# Hydrogen from the alkaline etching of silicon: flux and gas volume

**Lecturer:** For silicon dissolving in aqueous KOH we want two quantities: the moles of hydrogen released per unit area and time, and the volume this hydrogen fills as a gas. We take the silicon to be a perfect crystal of diamond structure with cubic lattice constant $a$. The etch rate $R$ is the speed at which the mean surface recedes along its normal, and it is positive for removal. Fluxes are counted per unit projected area, that is, per area of the mean plane.

The temperature $T$ and the pressure $P$ of the liquid are uniform. Gases are ideal, and $R_g=N_Ak_B$ is the gas constant. No current flows through an external circuit, the potassium ions take no part in the reaction, and the bath contains no oxidant other than the hydrogen bound in water and hydroxide.

## Problem 1. The hydrogen yield of one silicon atom

**Lecturer:** Let the dissolved product be $\mathrm{SiO}_x(\mathrm{OH})_y^{\,q-}$. Balance the reaction

$$\mathrm{Si}+m\,\mathrm{OH^-}+w\,\mathrm{H_2O}\rightarrow \mathrm{SiO}_x(\mathrm{OH})_y^{\,q-}+\nu\,\mathrm{H_2},$$

and find the yield $\nu$ for the product with $x=y=q=2$.

### Solution

**Student:** Conservation of charge, oxygen and hydrogen gives three conditions,

$$m=q,\qquad m+w=x+y,\qquad m+2w=y+2\nu .$$

The first two give $w=x+y-q$. Putting this into the third, I find

$$\nu=\frac{2x+y-q}{2}. \tag{1}$$

For $x=y=q=2$ the coefficients are $m=w=\nu=2$, so

$$\mathrm{Si}+2\,\mathrm{OH^-}+2\,\mathrm{H_2O}\rightarrow \mathrm{SiO_2(OH)_2^{2-}}+2\,\mathrm{H_2}. \tag{2}$$

But you chose the product for me. If it carries a different number of protons, shouldn't the hydrogen yield change?

**Lecturer:** Give oxygen the oxidation number $-2$ and bound hydrogen $+1$. The oxidation number $Z$ of silicon in the product then obeys $Z-2x-y=-q$, and equation (1) says $\nu=Z/2$. Adding a proton turns one O into one OH, so $x$ falls by one, $y$ rises by one and $q$ falls by one. The change in $Z=2x+y-q$ is $-2+1+1=0$. Hence $\mathrm{Si(OH)_4}$, $\mathrm{SiO(OH)_3^-}$ and $\mathrm{SiO_2(OH)_2^{2-}}$ all have $Z=4$ and $\nu=2$.

**Student:** And if two of these products join together?

**Lecturer:** Two Si–OH groups that condense to Si–O–Si release one water molecule and no $\mathrm{H_2}$, so the yield stays at two. The count is one of electrons: silicon gives up four, and each $\mathrm{H_2}$ takes two. If $n_e$ of the four went to another oxidant or into a wire, the yield would be $(4-n_e)/2$. Our premises set $n_e=0$, and from here on we take all dissolved silicon to have $Z=4$.

## Problem 2. The same yield from counting bonds

**Student:** An overall equation says nothing about the surface. An atom held by three bonds to the crystal and an atom held by two must break different numbers of Si–Si bonds to come off. Why should both give two molecules?

**Lecturer:** Test that in a bond model with two elementary steps,

$$\text{A:}\quad \text{Si–Si}+\mathrm{H_2O}\rightarrow \text{Si–H}+\text{Si–OH},$$

$$\text{B:}\quad \text{Si–H}+\mathrm{H_2O}\rightarrow \text{Si–OH}+\mathrm{H_2}.$$

Every silicon atom has four bonds, each to Si, H or OH. An atom leaves the crystal when it carries four OH groups, and it then gives protons to hydroxide without releasing hydrogen. Find the number of $\mathrm{H_2}$ molecules released while $n$ atoms leave, for any order of the steps.

### Solution

**Lecturer:** Let the crystal contain $N$ atoms and $B$ silicon–silicon bonds, and let its surface carry $S_{\mathrm H}$ hydrogen and $S_{\mathrm{OH}}$ hydroxyl terminations. A silicon–silicon bond uses two valences and a termination uses one, so

$$4N=2B+S_{\mathrm H}+S_{\mathrm{OH}} .$$

Write $\Delta$ for the final value minus the initial one.

**Student:** Then $\Delta N=-n$. If step A occurs $b$ times, $\Delta B=-b$, and the valence count gives

$$b=2n+\tfrac12\left(\Delta S_{\mathrm H}+\Delta S_{\mathrm{OH}}\right).$$

Each step A makes one Si–H bond. Each step B destroys one and releases one molecule, and a departing atom takes no Si–H bond with it. Therefore $\Delta S_{\mathrm H}=b-N_{\mathrm{H_2}}$, or

$$N_{\mathrm{H_2}}=2n+\tfrac12\left(\Delta S_{\mathrm{OH}}-\Delta S_{\mathrm H}\right). \tag{3}$$

That supports my objection. Take an atom with three bonds to the crystal and one to hydrogen, and let its three neighbours end up with hydrogen. Then $n=1$, $\Delta S_{\mathrm H}=3-1=2$ and $\Delta S_{\mathrm{OH}}=0$, so I get one molecule.

**Lecturer:** You do, and the missing molecule is stored as two extra Si–H bonds on the surface. Now take an atom with two bonds to the crystal and two to hydrogen, and again let its neighbours end up with hydrogen. The number of terminations is unchanged, and equation (3) gives two molecules. Single events can thus differ, but their departures from two add up to a term fixed by the initial and final states of the surface.

We define *steady etching* as etching in which $S_{\mathrm H}$ and $S_{\mathrm{OH}}$ are constant on average. In steady etching the second term of equation (3) averages to zero, and the yield is two molecules per atom whichever step is the slow one.

## Problem 3. From the etch rate to the hydrogen flux

**Lecturer:** Find the molar volume $V_m$ of the crystal, the spacing $d$ of its (111) bilayers and the number $\sigma$ of atoms per unit area in one bilayer. Use them to obtain the molar hydrogen flux $J$ for steady etching of a (111) face at the rate $R$.

### Solution

**Student:** The diamond structure is a face-centred cubic lattice with two atoms per lattice point, displaced from each other by $\tfrac a4(1,1,1)$. The cubic cell holds eight atoms, so

$$V_m=\frac{N_Aa^3}{8}. \tag{4}$$

I choose the primitive vectors $\mathbf a_1=\tfrac a2(1,-1,0)$, $\mathbf a_2=\tfrac a2(0,1,-1)$ and $\mathbf a_3=\tfrac a2(1,1,0)$. The first two lie in the (111) plane, and $\mathbf a_1\times\mathbf a_2=\tfrac{a^2}{4}(1,1,1)$, so the surface cell has the area $\sqrt3\,a^2/4$. The projection of $\mathbf a_3$ on the unit normal $(1,1,1)/\sqrt3$ is the repeat distance $d=a/\sqrt3$.

The second atom of the basis lies $\sqrt3\,a/4=3d/4$ above the first. The atomic planes therefore come in pairs a distance $d/4$ apart, and each pair is one bilayer with two atoms per surface cell:

$$d=\frac{a}{\sqrt3},\qquad \sigma=\frac{8}{\sqrt3\,a^2},\qquad \frac{\sigma}{d}=\frac{8}{a^3}=\frac{N_A}{V_m}. \tag{5}$$

**Lecturer:** A surface receding at the rate $R$ loses $R/d$ bilayers per unit time. That is $\sigma R/d$ atoms per unit area and time, each with a yield of two molecules. Dividing by $N_A$ gives

$$\boxed{J=\frac{2\sigma R}{N_Ad}=\frac{2R}{V_m}} \tag{6}$$

**Student:** You peeled off whole bilayers. Suppose the terraces stay intact and the atoms leave from the edges of steps.

**Lecturer:** Let straight steps, one bilayer high and a distance $\ell$ apart, retreat at the speed $v$. Measure depth along [111] and area in the (111) plane. A step of length $L$ removes $\sigma vL$ atoms per unit time and has the area $\ell L$ to itself, so $J=2\sigma v/(N_A\ell)$. A fixed point is passed by $v/\ell$ steps per unit time, so $R=vd/\ell$. Eliminating $v/\ell$ returns equation (6).

**Student:** A rough surface has more area than its projection. Doesn't that raise the flux?

**Lecturer:** Let $\zeta$ be the local height of the surface above a projected area $A$, and $\langle\zeta\rangle$ its mean. The volume lost per unit time is

$$-\int_A\frac{\partial\zeta}{\partial t}\,dA=-A\,\frac{d\langle\zeta\rangle}{dt}=AR .$$

This volume contains $AR/V_m$ moles of silicon whatever its shape. Roughness and crystal orientation can therefore affect $J$ through the value of $R$, but in steady etching they leave the ratio $J/R=2/V_m$ unchanged.

**Student:** Then I want the size of the error if the surface is not steady. Let a flat (111) face start covered with hydrogen and finish covered with hydroxyl.

**Lecturer:** Cut between two bilayers, the face has one termination per surface cell. Per cell, $\Delta S_{\mathrm{OH}}=1$ and $\Delta S_{\mathrm H}=-1$, so equation (3) gives one extra molecule. Removing $M$ bilayers takes away $2M$ atoms per cell, for which equation (6) counts $4M$ molecules. The relative excess in your case is $1/(4M)$.

## Problem 4. The volume of gas per volume of silicon

**Lecturer:** Define $\Gamma$ as the volume that the released hydrogen would fill as a dry gas at $T$ and $P$, divided by the volume of silicon removed. Find $\Gamma$. Then find the corresponding ratio for gas saturated with water vapour, both in a large reservoir and in a spherical bubble of radius $r$.

### Solution

**Student:** A volume $V_{\mathrm{Si}}$ contains $V_{\mathrm{Si}}/V_m$ moles of silicon and releases twice as many moles of hydrogen. By the ideal gas law each mole of gas fills $R_gT/P$, so

$$\boxed{\Gamma=\frac{2R_gT}{PV_m}=\frac{16\,k_BT}{Pa^3}} \tag{7}$$

where the second form follows from equation (4). The etch rate has dropped out. Shouldn't a slow face make less gas?

**Lecturer:** It makes less gas per unit time, and it removes less silicon in the same proportion. The rate appears in the volume of dry gas released per unit area and time,

$$u=J\,\frac{R_gT}{P}=\Gamma R . \tag{8}$$

This has the dimension of a speed: if the gas were gathered in a uniform layer above the surface, the layer would thicken at the rate $u$. The ratio $\Gamma$ itself is twice the molar volume of the gas divided by the molar volume of the solid.

**Student:** Gas in contact with the bath is not dry, though. And a bubble is compressed by its own surface.

**Lecturer:** Let $p_w<P$ be the vapour pressure of water over the solution and $\gamma$ the surface tension, both taken to be independent of $r$. By the Young–Laplace law, the total pressure in a spherical bubble in mechanical equilibrium is $P+2\gamma/r$. By Dalton's law the hydrogen contributes

$$p_{\mathrm H}=P-p_w+\frac{2\gamma}{r}. \tag{9}$$

The hydrogen fills the whole bubble at this partial pressure, so $p_{\mathrm H}$ replaces $P$ in equation (7). The ratios for bubbles of radius $r$ and for a large reservoir, where $r\to\infty$, are

$$\Gamma_r=\Gamma\,\frac{P}{P-p_w+2\gamma/r},\qquad \Gamma_{\mathrm{wet}}=\Gamma\,\frac{P}{P-p_w}. \tag{10}$$

Water vapour enlarges the volume and curvature reduces it, while the number of moles of hydrogen is the same.

**Student:** Then I can turn a bubble back into silicon. A bubble of volume $4\pi r^3/3$ holds the hydrogen from a silicon volume $4\pi r^3/(3\Gamma_r)$. Spread over the cross-section $\pi r^2$ of the bubble, that is an etched depth of

$$h_r=\frac{4r}{3\Gamma_r}. \tag{11}$$

## Problem 5. How much of the hydrogen can become gas

**Student:** Equations (7) and (10) put all the hydrogen into the gas phase. If the etch is slow enough, couldn't it dissolve and diffuse away without making any bubbles?

**Lecturer:** Decide that in the following transport model. A stagnant liquid layer of fixed thickness $\delta$ covers the surface, and beyond it the bath is kept free of hydrogen. Dissolved hydrogen crosses the layer by steady diffusion, with Fick's law and a constant diffusion coefficient $D$. Its concentration $c$ depends on the distance $z$ from the surface and is uniform in the plane. Any gas forms at $z=0$, and Henry's law $c=k_{\mathrm H}p_{\mathrm H}$ describes equilibrium between gas and solution.

Find the etch rate below which no bubble can grow. Above that rate, find which bubbles can grow and what share of the hydrogen they can take.

### Solution

**Student:** Steady diffusion requires $d^2c/dz^2=0$. With $c(0)=c_s$ and $c(\delta)=0$, the profile and the dissolved flux are

$$c(z)=c_s\left(1-\frac z\delta\right),\qquad J_{\mathrm{diss}}=-D\frac{dc}{dz}=\frac{Dc_s}{\delta}.$$

Without bubbles, diffusion carries the whole flux, so the surface concentration is

$$c_s=\frac{J\delta}{D}=\frac{2R\delta}{V_mD}. \tag{12}$$

A bubble gains hydrogen when $c_s>k_{\mathrm H}p_{\mathrm H}$ and loses it when the inequality is reversed. By equation (9), $p_{\mathrm H}$ exceeds $P-p_w$ at every finite radius. No bubble can grow, then, unless $c_s$ exceeds $c_{\mathrm{sat}}=k_{\mathrm H}(P-p_w)$. Setting $c_s=c_{\mathrm{sat}}$ in equation (12) gives the threshold

$$R_*=\frac{V_mDk_{\mathrm H}(P-p_w)}{2\delta}. \tag{13}$$

So I was right: for $R\le R_*$ all the hydrogen leaves in solution.

**Lecturer:** In this model it does, and equation (6) still gives its flux. For $R>R_*$ the bubble-free surface has $c_s=c_{\mathrm{sat}}R/R_*$. Equating this to $k_{\mathrm H}p_{\mathrm H}$ and using equation (9) gives the critical radius

$$r_c=\frac{2\gamma}{(P-p_w)\,(R/R_*-1)}. \tag{14}$$

A bubble placed in this solution grows if its radius is larger than $r_c$ and shrinks if it is smaller.

**Student:** But growing bubbles draw hydrogen out of the liquid and lower $c_s$, so equation (12) no longer applies.

**Lecturer:** Then use the balance at the surface, $J=J_{\mathrm{gas}}+Dc_s/\delta$, where $J_{\mathrm{gas}}$ is the flux into bubbles. As long as bubbles grow, $c_s$ remains above $c_{\mathrm{sat}}$. The dissolved flux is therefore at least $Dc_{\mathrm{sat}}/\delta=2R_*/V_m$, and the share that enters the gas obeys

$$f=\frac{J_{\mathrm{gas}}}{J}\le 1-\frac{R_*}{R}\qquad (R>R_*). \tag{15}$$

If this gas is collected in a large reservoir saturated with water vapour, its volume is $f\,\Gamma_{\mathrm{wet}}V_{\mathrm{Si}}$.

## Problem 6. Slow etching of Si(111) in KOH

**Lecturer:** A (111) face of area 100 cm² etches steadily in KOH at 10 nm/min for 60 min, at 350 K and 1 atm. Describe the silicon by a model diamond crystal with an assumed lattice constant of 0.54 nm.

(a) Find the hydrogen flux, the gas-to-silicon volume ratio and the dry gas volume.

(b) Find the wet gas volume, and the etched depth that corresponds to one bubble of radius 0.05 mm. For the model bath, assume a water vapour pressure of 30 kPa and a surface tension of 0.07 N/m.

(c) Decide whether bubbles can grow, and bound the volume of gas that can be collected. Assume a diffusion coefficient of 4 × 10⁻⁹ m²/s, a Henry coefficient of 2 mol/(m³ MPa) and a stagnant layer 0.1 mm thick.

The results that rest on these assumed parameters are those of the model crystal and the model bath.

### Solution

**Student:** For part (a), equations (4) to (8) give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Molar volume of the crystal | $N_Aa^3/8$ | 11.9 cm³/mol |
| Bilayer spacing | $a/\sqrt3$ | 0.312 nm |
| Atoms per area of a bilayer | $8/(\sqrt3\,a^2)$ | 15.8 nm⁻² |
| Time to remove one bilayer | $d/R$ | 1.87 s |
| Molar hydrogen flux | $J=2R/V_m$ | 2.81 × 10⁻⁵ mol/(m² s) |
| Molecular hydrogen flux | $N_AJ$ | 1.69 × 10¹⁵ cm⁻² s⁻¹ |
| Molar volume of the gas | $R_gT/P$ | 2.87 × 10⁴ cm³/mol |
| Dry volume ratio | $\Gamma=2R_gT/(PV_m)$ | 4850 |
| Dry gas volume per area and time | $u=\Gamma R$ | 0.0485 mm/min |

In the time $t$ of the etch the surface recedes by $Rt$, which is 600 nm, and loses 6 mm³ of silicon. This releases 0.00101 mol of hydrogen, which fills 29.1 cm³ as a dry gas. With such a shallow etch, can I trust the steady yield of two?

**Lecturer:** The depth corresponds to 1920 bilayers. Your complete change from hydrogen to hydroxyl termination would add the fraction $1/(4M)$, which is 1.3 × 10⁻⁴, or less than one part in a thousand. The ratio of several thousand comes from the two molar volumes in the table.

**Student:** For part (b), water vapour multiplies the volume by $P/(P-p_w)$, which is 1.42. The ratio $\Gamma_{\mathrm{wet}}$ is then 6880, and all the hydrogen together would fill 41.3 cm³ as a wet gas.

In the given bubble the Laplace pressure $2\gamma/r$ is 2.80 kPa, which lowers the ratio to a $\Gamma_r$ of 6620. By equation (11), the bubble holds the hydrogen from a depth of 10.1 nm under its cross-section. That is 32 bilayers, or 60 s of etching.

**Lecturer:** For part (c), the saturation concentration is 0.143 mol/m³. Without bubbles, equation (12) would put the surface concentration at 0.703 mol/m³, which is 4.93 times as high. Equation (13) gives a threshold $R_*$ of 2.03 nm/min, below our etch rate. By equation (14), a bubble larger than 500 nm in radius grows in that solution.

Equation (15) limits the share of the hydrogen that enters the gas to 0.797. The wet gas collected is therefore at most 32.9 cm³.

**Student:** Then if I divide a collected volume by $\Gamma_{\mathrm{wet}}At$ to find the etch rate, I get $fR$ and underestimate it.

**Lecturer:** Yes, and by equation (15) the shortfall $R-fR$ is at least $R_*$, so you would infer at most 7.97 nm/min. The dissolved and gaseous parts together still add up to equation (6). At 10 nm/min the model (111) face releases 2.81 × 10⁻⁵ mol/(m² s) of hydrogen, and at 350 K and 1 atm this amounts to 4850 volumes of dry gas for each volume of silicon removed.

The etch rate $R$ is varied in the plot, which shows the total hydrogen flux and the bounds on its two parts for the model crystal and bath at 350 K and 1 atm, with $\delta$ fixed at 0.1 mm. Up to the threshold $R_*$ of 2.03 nm/min, all the hydrogen leaves in solution. Above it the dissolved flux is at least $2R_*/V_m$, so the upper bound on the flux into gas runs parallel to the total $J=2R/V_m$ and stays below it by that amount.

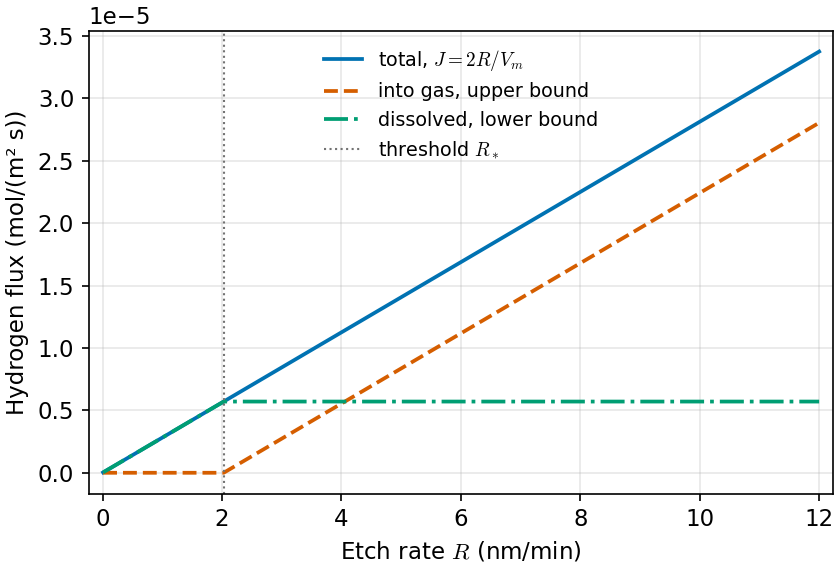

